# Why a forked current settles where it does

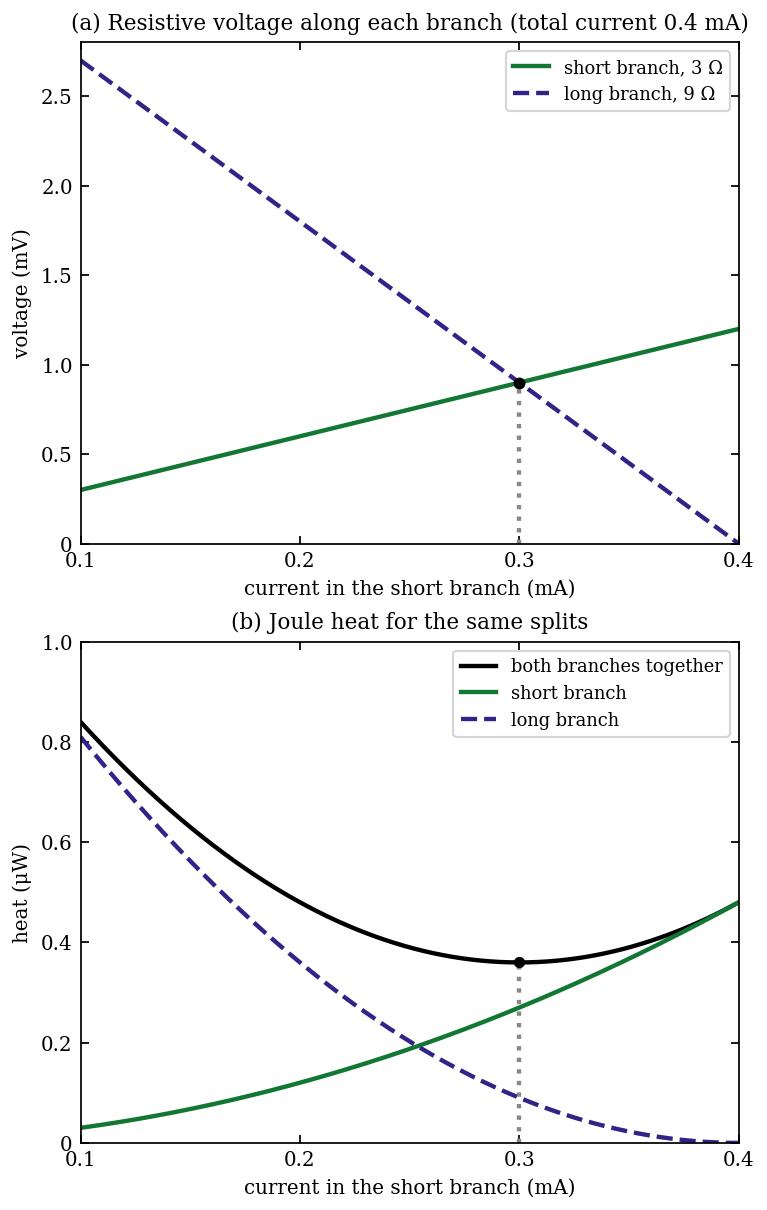

A copper line forks into two branches that rejoin. The curves are calculated for fixed resistances and a fixed total current; only the split varies.

## Finding the split

**1. With no source in the loop, which split does the fork adopt?**

Both branches join the same two junctions, so they must have the same voltage. Only the crossing in panel (a) allows this. Follow the dotted line down to read the short branch's current; the long branch carries the rest of the 0.4 mA.

**2. Why doesn't the least heat come from sending everything through the smaller resistance?**

Look at the right edge of panel (b). The green curve is steep there, while the dashed one is flat. Move 0.01 mA into the long branch: it gains $9\times0.01^2=0.0009$ μW, but the short branch saves $3\times(0.40^2-0.39^2)\approx0.024$ μW. The first bit of current in an empty branch costs almost nothing.

## Why it is a minimum, and stable

**3. Why do the black dots in the two panels sit at the same current?**

Heat in a branch is $RI^2$, with $R$ its resistance and $I$ its current. A small extra current $\delta$ changes it by about $2RI\,\delta$, which is twice the branch voltage times $\delta$. Shifting $\delta$ from long to short therefore changes the total heat by

$$2(V_\text{short}-V_\text{long})\,\delta.$$

So the gap between the lines in (a) sets the slope of the black curve in (b). Where the gap closes, the slope vanishes. Equal voltages matter, not equal heats: the coloured curves in (b) cross elsewhere.

**4. A source in the loop holds the split at 0.2 mA each. What happens when it is removed?**

At 0.2 mA, panel (a) shows that the long branch needs 1.8 mV to sustain its current, the short one only 0.6 mV. The voltage they now share lies in between, so current drains from the long branch into the short one. Beyond the crossing the lines swap order, and the shift reverses. Either way, the split returns to the dot.